# Uniqueness of the gas-phase equilibrium: the ideal-gas assumption

**Result.** At fixed temperature $T$ and pressure $P$, an ideal gas with nonzero element totals has one equilibrium composition. Its Gibbs energy $G$ is convex in the mole numbers, and its curvature vanishes only along a common scaling of all of them, which element balance forbids.

**Correction.** Let $B_{ij}=B_{ji}$ be the second virial coefficients and $\delta_{ij}=2B_{ij}-B_{ii}-B_{jj}$. To first order in $P$, non-ideality changes the curvature by at most the fraction

$$\eta=\frac{P\delta}{RT},\qquad \delta\ge|\delta_{ij}|\ \text{for all pairs}.$$

If $\eta<1$, the minimiser of this first-order $G$ is still unique. For the N–F model gas below, $\eta=$ 0.00200.

## Where the assumption enters

The species $\mathrm{NF_3}$, $\mathrm{NF_2}$, $\mathrm{N_2}$, $\mathrm{F_2}$ and $\mathrm{F}$ have mole numbers $n_i\ge0$, total $n=\sum_i n_i$ and mole fractions $x_i=n_i/n$. Element balance reads $An=b$ (with $n$ here the vector of mole numbers), where

$$A=\begin{pmatrix}1&1&2&0&0\\3&2&0&2&1\end{pmatrix},\qquad b=\begin{pmatrix}b_\mathrm{N}\\b_\mathrm{F}\end{pmatrix}\ne0 .$$

The ideal-gas assumption supplies the mixing term in

$$G_\mathrm{id}=\sum_i n_i\left[\mu_i^\circ(T)+RT\ln\frac{P}{P^\circ}+RT\ln x_i\right],$$

with $n_i\ln x_i=0$ at $n_i=0$. Move along $n_i+tv_i$ and set $V=\sum_i v_i$ and $w_i=v_i-Vx_i$, so that $\sum_i w_i=0$. Where all $n_i>0$, two differentiations at $t=0$ give

$$G_\mathrm{id}''=\frac{RT}{n}\sum_i\frac{w_i^2}{x_i}\ge0 .$$

This vanishes only if every $w_i=0$, that is, if $v$ is a multiple of the mole-number vector. Two compositions with the same element totals differ by a $v$ with $Av=0$. A nonzero multiple of the mole-number vector would instead give a nonzero multiple of $b$. The curvature between them is therefore positive.

This also covers compositions with absent species. A species absent inside the segment joining two compositions is absent at both ends and drops out of the sums. Two distinct minimisers would then have a point of lower $G$ between them, a contradiction. A minimiser exists because $G_\mathrm{id}$ is continuous and the allowed set is closed and bounded, every species containing at least one atom.

## First correction

Replace the ideal equation of state by

$$PV_\mathrm{g}=nRT\left(1+\frac{nB}{V_\mathrm{g}}\right),\qquad B=\sum_{ij}x_ix_jB_{ij},$$

where $V_\mathrm{g}$ is the gas volume. The $B_{ij}$ depend on $T$ alone and exclude bound pairs already counted as species. Solving for the volume at low pressure gives $V_\mathrm{g}=nRT/P+nB+O(P)$. Since $(\partial G/\partial P)_{T,n}=V_\mathrm{g}$, integration from the ideal limit $P\to0$ gives

$$G=G_\mathrm{id}+\frac{P}{n}\sum_{ij}n_in_jB_{ij}+O(P^2).$$

The second derivative of the added first-order term along $v$ is $(2P/n)\sum_{ij}B_{ij}w_iw_j$. Because $\sum_i w_i=0$, the parts of $B_{ij}$ that depend on one index drop out:

$$G''=\frac1n\left[RT\sum_i\frac{w_i^2}{x_i}+P\sum_{ij}\delta_{ij}w_iw_j\right]+O(P^2).$$

The Cauchy–Schwarz inequality with $\sum_i x_i=1$ bounds the correction:

$$\left|\sum_{ij}\delta_{ij}w_iw_j\right|\le\delta\Big(\sum_i|w_i|\Big)^2\le\delta\sum_i\frac{w_i^2}{x_i}.$$

Division by the ideal term gives the fraction $\eta$. If $\eta<1$, the first-order curvature stays positive for every $v$ allowed by element balance, and the uniqueness argument applies unchanged.

## Size in the N–F gas

Take $T=$ 600 K, $P=$ 100000 Pa and a model in which every unlike pair has the assumed value $\delta_{ij}=\delta=$ 100 cm³/mol. The curvature is evaluated at this specified composition, which need not be the equilibrium one:

| Species | $\mathrm{NF_3}$ | $\mathrm{NF_2}$ | $\mathrm{N_2}$ | $\mathrm{F_2}$ | $\mathrm{F}$ |
|---|---|---|---|---|---|
| $x_i$ | 0.50 | 0.05 | 0.15 | 0.25 | 0.05 |

For equal $\delta_{ij}$, $\sum_{i\ne j}w_iw_j=-\sum_i w_i^2$. The curvature is therefore lowered by the fraction

$$\varepsilon=\eta\,\frac{\sum_i w_i^2}{\sum_i w_i^2/x_i}.$$

| Reaction direction | $\varepsilon$ |
|---|---|
| $2\,\mathrm{NF_3}\to\mathrm{N_2}+3\,\mathrm{F_2}$ | 6.77 × 10⁻⁴ |
| $\mathrm{NF_3}\to\mathrm{NF_2}+\mathrm{F}$ | 2.02 × 10⁻⁴ |
| $\mathrm{F_2}\to2\,\mathrm{F}$ | 1.36 × 10⁻⁴ |

These three reactions span all directions with $Av=0$. Maximising $\varepsilon$ over their combinations gives 7.11 × 10⁻⁴ at this composition. The bound $\eta=$ 0.00200 holds at every composition and is below 1, so the model's first-order Gibbs energy has one minimiser for each nonzero pair of element totals.

How much room does the bound leave as the composition changes? The plot follows $\varepsilon$ for $2\,\mathrm{NF_3}\to\mathrm{N_2}+3\,\mathrm{F_2}$ as this reaction shifts one mole of gas away from the tabulated composition, with $T=$ 600 K, $P=$ 100000 Pa and $\delta=$ 100 cm³/mol held fixed. Along this path $\varepsilon$ stays well below $\eta$ and falls towards both ends, where $\mathrm{F_2}$ or $\mathrm{NF_3}$ runs out.

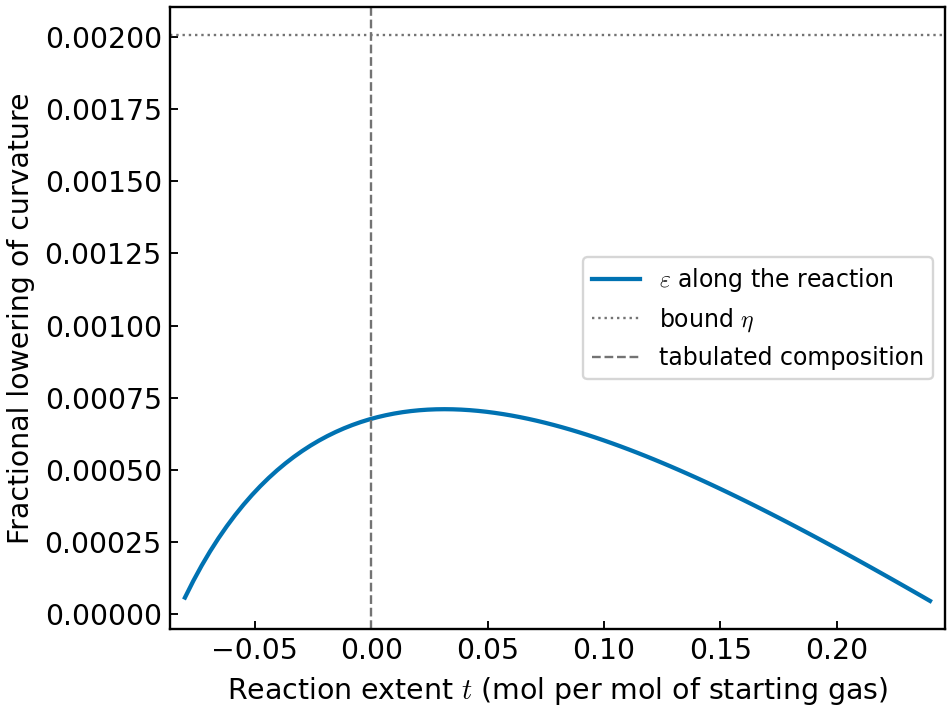

